# Momentum diffusion of a two-level atom in a laser field

An atom in a laser field gains momentum at a mean rate given by the radiation force. The variance of its momentum grows as well, because this force fluctuates and because spontaneous photons leave in random directions. For the momentum component $p$ along a fixed unit vector $\mathbf e$, we define the diffusion coefficient by

$$
2D=\lim_{t\to\infty}\frac{d}{dt}\operatorname{Var}p . \tag{1}
$$

Thus $D$ refers to a single Cartesian component. We derive it for a field with arbitrary gradients of amplitude and phase.

## Premises

**Atom and field.** The atom has a ground state $|g\rangle$ and an excited state $|e\rangle$, separated by $\hbar\omega_0$. Let $\sigma=|g\rangle\langle e|$ and $\Pi=\sigma^\dagger\sigma$. The laser is a classical wave of frequency $\omega_L$ and fixed polarisation, with detuning $\delta=\omega_L-\omega_0$. In the electric-dipole and rotating-wave approximations, the Hamiltonian in the frame rotating at $\omega_L$ is

$$
H(\mathbf r)=-\hbar\delta\,\Pi+\frac{\hbar\Omega(\mathbf r)}{2}\left[e^{i\phi(\mathbf r)}\sigma^\dagger+e^{-i\phi(\mathbf r)}\sigma\right]. \tag{2}
$$

Here $\Omega>0$ is the Rabi frequency, and a wave running towards $+z$ has the phase $\phi=kz$, with $k=\omega_L/c$.

**Spontaneous emission.** The other field modes are in the vacuum state and cause Markovian decay at the rate $\Gamma$. We take $\Gamma,\Omega,|\delta|\ll\omega_0$ and give every emitted photon the momentum $\hbar k\mathbf n$. The direction $\mathbf n$ has a normalised distribution $w(\mathbf n)=w(-\mathbf n)$.

**Atom at rest.** The position $\hat{\mathbf r}$ is an operator, but the kinetic energy is dropped. This leaves out the displacement of the atom during its internal relaxation. In a running wave it means that the Doppler shift is taken to be small compared with $\Gamma$.

The master equation that expresses these premises is

$$
\dot\rho=-\frac{i}{\hbar}[H(\hat{\mathbf r}),\rho]-\frac{\Gamma}{2}\{\Pi,\rho\}
+\Gamma\int d^2n\,w(\mathbf n)\,e^{-ik\mathbf n\cdot\hat{\mathbf r}}\sigma\rho\,\sigma^\dagger e^{ik\mathbf n\cdot\hat{\mathbf r}}, \tag{3}
$$

where braces denote the anticommutator.

## Equations for the momentum moments

Take the matrix element $\chi(u)=\langle\mathbf r+u\mathbf e/2|\rho|\mathbf r-u\mathbf e/2\rangle$, which is still an operator on the two internal states. With $H_\pm=H(\mathbf r\pm u\mathbf e/2)$, Eq. (3) becomes

$$
\dot\chi=-\frac{i}{\hbar}(H_+\chi-\chi H_-)-\frac{\Gamma}{2}\{\Pi,\chi\}+\Gamma J(u)\,\sigma\chi\sigma^\dagger . \tag{4}
$$

The recoil enters through $J$. Since $w$ is even, its expansion has no linear term:

$$
J(u)=\int d^2n\,w\,e^{-iku\,\mathbf n\cdot\mathbf e}=1-\tfrac12\xi k^2u^2+O(u^4),\qquad
\xi=\int d^2n\,w\,(\mathbf n\cdot\mathbf e)^2 .
$$

Equation (4) does not couple different values of $\mathbf r$, so the position is a parameter. The function $\chi(u)$ is the Fourier transform in $p$ of the Wigner function, and the momentum moments at $\mathbf r$ are the traces of

$$
\rho_n=\left.(-i\hbar\,\partial_u)^n\chi\right|_{u=0}.
$$

We divide $\chi$ by the time-independent position density, so that $\operatorname{Tr}\rho_0=1$. Then $\bar p=\operatorname{Tr}\rho_1$ and $\operatorname{Var}p=\operatorname{Tr}\rho_2-\bar p^{\,2}$ are the local mean and variance, to which Eq. (1) refers.

Write $\partial=\mathbf e\cdot\nabla$, define the force operator $F=-\partial H$, and let $\mathcal L$ be the generator on the right of Eq. (4) at $u=0$. Differentiating Eq. (4) zero, one and two times gives

$$
\begin{aligned}
\dot\rho_0&=\mathcal L\rho_0,\\
\dot\rho_1&=\mathcal L\rho_1+\tfrac12\{F,\rho_0\},\\
\dot\rho_2&=\mathcal L\rho_2+\{F,\rho_1\}+\frac{i\hbar}{4}[\partial^2H,\rho_0]+\xi\hbar^2k^2\Gamma\,\sigma\rho_0\sigma^\dagger .
\end{aligned} \tag{5}
$$

Both $\mathcal L\rho_n$ and the commutator are traceless. The second line therefore gives $d\bar p/dt=\operatorname{Tr}(F\rho_0)\equiv\bar F$. Introducing the traceless operator $\eta=\rho_1-\bar p\rho_0$ and the fluctuation $\Delta F=F-\bar F$, we obtain from the last two lines

$$
\frac{d}{dt}\operatorname{Var}p=2\operatorname{Tr}(F\eta)+\xi\hbar^2k^2\Gamma\operatorname{Tr}(\Pi\rho_0),\qquad
\dot\eta=\mathcal L\eta+\tfrac12\{\Delta F,\rho_0\}. \tag{6}
$$

## Bloch equations and mean force

At the point $\mathbf r$, define the Pauli operators

$$
\sigma_1=e^{i\phi}\sigma^\dagger+e^{-i\phi}\sigma,\qquad
\sigma_2=-i\left(e^{i\phi}\sigma^\dagger-e^{-i\phi}\sigma\right),\qquad
\sigma_3=2\Pi-1 ,
$$

and the gradients $\alpha=\partial\ln\Omega$ and $\beta=\partial\phi$. The coupling in Eq. (2) is $\hbar\Omega\sigma_1/2$, and $\partial\sigma_1=-\beta\sigma_2$. Hence

$$
F=\sum_i f_i\sigma_i,\qquad \mathbf f=\frac{\hbar\Omega}{2}(-\alpha,\ \beta,\ 0)^T . \tag{7}
$$

For the Bloch vector $b_i=\operatorname{Tr}(\sigma_i\rho_0)$, the first line of Eq. (5) reads

$$
\dot{\mathbf b}=-M\mathbf b-\begin{pmatrix}0\\0\\ \Gamma\end{pmatrix},\qquad
M=\begin{pmatrix}\Gamma/2&-\delta&0\\ \delta&\Gamma/2&\Omega\\ 0&-\Omega&\Gamma\end{pmatrix}. \tag{8}
$$

The constant term comes from $\operatorname{Tr}\rho_0=1$. On the three components of a traceless operator, $\mathcal L$ therefore acts as $-M$. Because $M+M^T=\operatorname{diag}(\Gamma,\Gamma,2\Gamma)$, the norm of any such vector decays at least as fast as $e^{-\Gamma t/2}$. It follows that $\rho_0$ relaxes to a unique stationary state $\rho_s$, and that the limit in Eq. (1) is approached for $\Gamma t\gg1$.

We abbreviate

$$
\Lambda=4\delta^2+\Gamma^2,\qquad g=\frac{\Gamma^2}{\Lambda},\qquad s=\frac{2\Omega^2}{\Lambda},
$$

where $s$ is the saturation parameter, with the detuning included. For the stationary Bloch vector $\mathbf S$, the three rows of Eq. (8) give in turn $S_1=2\delta S_2/\Gamma$, $S_2=-2\Gamma\Omega S_3/\Lambda$ and $1+S_3=-sS_3$. Thus

$$
\mathbf S=\frac{1}{1+s}\left(\frac{4\delta\Omega}{\Lambda},\ \frac{2\Gamma\Omega}{\Lambda},\ -1\right)^T . \tag{9}
$$

The stationary emission rate $R=\Gamma(1+S_3)/2$ and mean force $\bar F=\mathbf f^T\mathbf S$ are

$$
R=\frac{\Gamma}{2}\frac{s}{1+s},\qquad
\bar F=\frac{\hbar s}{1+s}\left(\frac{\beta\Gamma}{2}-\alpha\delta\right). \tag{10}
$$

The term in $\beta$ is the radiation pressure, and the term in $\alpha$ is the dipole force.

## The force autocorrelation

At long times the initial value of $\eta$ has decayed and its source in Eq. (6) is constant, so that

$$
\eta\to\int_0^\infty d\tau\;e^{\mathcal L\tau}\,\tfrac12\{\Delta F,\rho_s\}.
$$

Inserting this in the equation for the variance gives

$$
D=\tfrac12\xi\hbar^2k^2R+\int_0^\infty C(\tau)\,d\tau,\qquad
C(\tau)=\operatorname{Tr}\!\left[F\,e^{\mathcal L\tau}\,\tfrac12\{\Delta F,\rho_s\}\right]. \tag{11}
$$

The propagated operator is traceless, so the first $F$ may be replaced by $\Delta F$. The quantum regression theorem states that, for Markovian dynamics, two-time averages are propagated by the same generator as one-time averages. It identifies

$$
C(\tau)=\tfrac12\langle\Delta F(\tau)\Delta F(0)+\Delta F(0)\Delta F(\tau)\rangle
$$

as the symmetrised autocorrelation of the force. The recoil term in Eq. (11) adds to it without a cross term because $J$ has no part linear in $u$.

The Pauli operators anticommute and square to one. The components $\operatorname{Tr}(\sigma_i\,\tfrac12\{\Delta F,\rho_s\})$ are consequently $f_i-S_i\bar F$. They evolve with $e^{-M\tau}$, whose integral over $\tau$ is $M^{-1}$:

$$
C(\tau)=\mathbf f^Te^{-M\tau}(\mathbf f-\bar F\mathbf S),\qquad
\int_0^\infty C\,d\tau=\mathbf f^TM^{-1}\mathbf f-\bar F\,\mathbf f^TM^{-1}\mathbf S . \tag{12}
$$

## The Gordon–Ashkin coefficient

The determinant of $M$ is $\Gamma\Lambda(1+s)/4$, and its cofactors give

$$
M^{-1}=\frac{4}{\Gamma\Lambda(1+s)}
\begin{pmatrix}
\Gamma^2/2+\Omega^2&\delta\Gamma&-\delta\Omega\\
-\delta\Gamma&\Gamma^2/2&-\Gamma\Omega/2\\
-\delta\Omega&\Gamma\Omega/2&\Lambda/4
\end{pmatrix}. \tag{13}
$$

In the first term of Eq. (12) the elements $\pm\delta\Gamma$ cancel. With $\Omega^2=s\Lambda/2$,

$$
\mathbf f^TM^{-1}\mathbf f=\frac{\hbar^2\Gamma}{4}\frac{s}{1+s}\left[\beta^2+\alpha^2\left(1+\frac sg\right)\right].
$$

For the second term, Eqs. (7), (9) and (13) give

$$
\mathbf f^TM^{-1}\mathbf S=\frac{\hbar s}{\Gamma(1+s)^2}\left[\frac{\beta\Gamma}{2}(4g-1)-\alpha\delta\,(1+4g+2s)\right].
$$

Multiplying by $\bar F$ and using $\delta^2=\Gamma^2(1-g)/4g$, we find

$$
\bar F\,\mathbf f^TM^{-1}\mathbf S=\frac{\hbar^2s^2}{(1+s)^3}\left[\frac{\Gamma\beta^2}{4}(4g-1)+\frac{\Gamma\alpha^2}{4}\frac{1-g}{g}(1+4g+2s)-\alpha\beta\delta\,(4g+s)\right].
$$

Subtracting this from the first term and adding the recoil term of Eq. (11) yields the Gordon–Ashkin diffusion coefficient,

$$
\boxed{D=\frac{\hbar^2\Gamma}{4}\frac{s}{1+s}\left[\xi k^2+\beta^2(1+Q)+\alpha^2A\right]+\hbar^2\alpha\beta\delta\,\frac{s^2(4g+s)}{(1+s)^3}} \tag{14}
$$

with

$$
Q=\frac{s(1-4g)}{(1+s)^2}=\frac{s\,(4\delta^2-3\Gamma^2)}{(1+s)^2(4\delta^2+\Gamma^2)},\qquad
A=\frac{1+(4g-1)s+3s^2+s^3/g}{(1+s)^2}. \tag{15}
$$

Under the stated premises, Eq. (14) holds for any $s$ at times $\Gamma t\gg1$.

## Running wave

In a plane wave along $z$, $\Omega$ is uniform and $\alpha=0$. For $\mathbf e$ along $z$ we have $\beta=k$, and for $\mathbf e$ along $y$ we have $\beta=0$. Therefore

$$
D_z=\hbar^2k^2\,\frac{\Gamma}{4}\frac{s}{1+s}\,(\xi_z+1+Q),\qquad
D_y=\hbar^2k^2\,\frac{\Gamma}{4}\frac{s}{1+s}\,\xi_y . \tag{16}
$$

Neither these coefficients nor the mean force $\hbar kR$ depend on position, so they describe the whole momentum distribution. As $s\to\infty$ at fixed detuning, $Q\to0$ and $D_z$ saturates at $\hbar^2k^2\Gamma(1+\xi_z)/4$.

The meaning of $Q$ follows from Eq. (4). With $U=e^{iku\Pi/2}$, the two Hamiltonians are $H_\pm=U^{\pm1}HU^{\mp1}$. The substitution $\chi=U\chi'U$ replaces both by $H$ and changes $J$ into $e^{iku}J$, which is the characteristic function of a kick $\hbar k(1-n_z)$. Each emission thus contributes one such kick, of mean $\hbar k$ and variance $\xi_z\hbar^2k^2$, with independently drawn directions. For a random number $N$ of emissions, the sum of the kicks has the variance

$$
\hbar^2k^2\left(\xi_z\langle N\rangle+\operatorname{Var}N\right).
$$

The return from $\chi'$ to $\chi$ adds one $\hbar k$ if the atom is excited, a bounded amount that does not change the long-time growth rate. Comparison with Eq. (16), with $\langle N\rangle\simeq Rt$, shows that

$$
Q=\lim_{t\to\infty}\frac{\operatorname{Var}N}{\langle N\rangle}-1 .
$$

Hence $Q$ is the Mandel parameter of the total fluorescence. It is negative, and the photon number is sub-Poissonian, when $4\delta^2<3\Gamma^2$. Since $s/(1+s)^2\le1/4$ and $1-4g\ge-3$, its minimum is $Q=-3/4$, reached at $s=1$ and $\delta=0$.

## Intensity gradient

Where the phase is uniform, as between the nodes of a standing wave, $\beta=0$. Apart from the recoil term, Eq. (14) then consists of the dipole-fluctuation term

$$
D_{\rm dip}=\hbar^2\alpha^2\,\frac{\Gamma}{4}\frac{s}{1+s}\,A .
$$

For $s\to\infty$ at fixed $\alpha$ and $\delta$, Eq. (15) gives $A/s\to1/g$, so that

$$
D_{\rm dip}\simeq\frac{\hbar^2\alpha^2\Gamma}{4g}\,s=\frac{\hbar^2(\partial\Omega)^2}{2\Gamma}. \tag{17}
$$

This term grows linearly with $s$, whereas the mean dipole force tends to $-\hbar\alpha\delta$.

On resonance $A=1+s$, and Eq. (17) holds at every $s$. The force then has the two equally probable values $\pm\hbar\,\partial\Omega/2$, and the first row of Eq. (8) decouples from the others. Equation (12) becomes $C(\tau)=(\hbar\,\partial\Omega/2)^2e^{-\Gamma\tau/2}$, whose integral is Eq. (17).

The contrast with the running wave can be read from Eq. (13). In both cases $|\mathbf f|^2$ is proportional to $s$. An amplitude gradient selects the element $(M^{-1})_{11}=2(g+s)/[\Gamma(1+s)]$, which tends to $2/\Gamma$. A phase gradient selects $(M^{-1})_{22}=2g/[\Gamma(1+s)]$, which falls as $1/s$ and compensates the growth of $|\mathbf f|^2$.

## Illustration: deflection of a sodium beam

A beam travelling along $x$ crosses a resonant, circularly polarised wave running along $z$, with $s$ = 1. We model sodium as a two-level atom of mass $m$ = 23 amu, with an assumed wavelength of 590 nm and an assumed linewidth $\Gamma/2\pi$ = 10 MHz. The beam has an assumed speed $v$ = 1000 m/s, and the illuminated region has an assumed length $L$ = 1 mm. In the atom's frame the light is taken to be a plane wave acting for the time $t=L/v$, with the forces at its edges left out. The numbers below belong to this model.

The transition dipole is taken to be circular, along $\boldsymbol\epsilon=(\mathbf e_x+i\mathbf e_y)/\sqrt2$. With $\theta$ the angle between $\mathbf n$ and $z$, its radiation pattern is

$$
w=\frac{3}{8\pi}\left(1-|\mathbf n\cdot\boldsymbol\epsilon|^2\right)=\frac{3}{16\pi}(1+\cos^2\theta).
$$

Setting $\mu=\cos\theta$ and using the axial symmetry, we get

$$
\xi_z=\frac38\int_{-1}^{1}(1+\mu^2)\mu^2\,d\mu=\frac25,\qquad
\xi_y=\frac{1-\xi_z}{2}=\frac{3}{10}.
$$

Here $R=\Gamma/4$ and $Q=-3/4$, so Eq. (16) gives

$$
D_z=\frac{\hbar^2k^2\Gamma}{8}\left(\frac25+\frac14\right),\qquad
D_y=\frac{\hbar^2k^2\Gamma}{8}\cdot\frac{3}{10}.
$$

Their values are $D_z$ = 6.44 × 10⁻⁴⁸ kg² m² s⁻³ and $D_y$ = 2.97 × 10⁻⁴⁸ kg² m² s⁻³.

The transit time corresponds to $\Gamma t$ = 62.8, and we keep the terms of the mean and the variance that are linear in $t$. An atom scatters on average $\langle N\rangle=Rt$ = 15.7 photons, each absorption adding a velocity $\hbar k/m$ = 2.94 cm/s. It leaves with a mean velocity $v_z$ = 0.462 m/s along the light, so the beam is deflected by $v_z/v$ = 4.62 × 10⁻⁴ rad. The final Doppler shift is $kv_z/\Gamma$ = 0.0783 in units of the linewidth, below one tenth, in keeping with the premise of an atom at rest.

Diffusion adds the root-mean-square momentum spread $\Delta p=\sqrt{2Dt}$ and the angular spread $\Delta p/mv$:

| Component | $2Dt/(\langle N\rangle\hbar^2k^2)$ | $\Delta p/\hbar k$ | Angular spread (rad) |
|---|---|---|---|
| Along $z$ | 0.650 | 3.20 | 9.40 × 10⁻⁵ |
| Along $y$ | 0.300 | 2.17 | 6.38 × 10⁻⁵ |
| Along $z$, with $Q$ set to zero | 1.40 | 4.69 | 1.38 × 10⁻⁴ |

The sub-Poissonian statistics of the scattered photons thus reduce the added width in the direction of deflection to 0.681 times the value for a Poisson process with the same mean rate.

Compared with its Poisson value, obtained by setting $Q=0$, the coefficient $D_z$ of Eq. (16) is smaller at every $s$ on resonance, as the plot shows for the circular dipole, with $\xi_z=2/5$ and $\xi_y=3/10$. The ratio of the two is smallest at the value $s$ = 1 of our example; they merge in weak light and share the limit $\hbar^2k^2\Gamma(1+\xi_z)/4$ in strong light. The transverse coefficient $D_y$ contains only the recoil of spontaneous emission and stays below both.

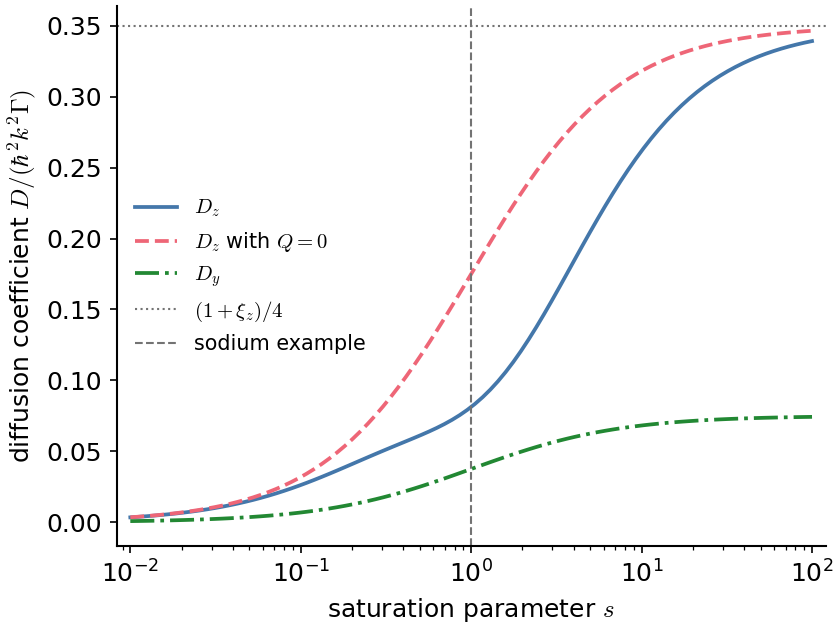

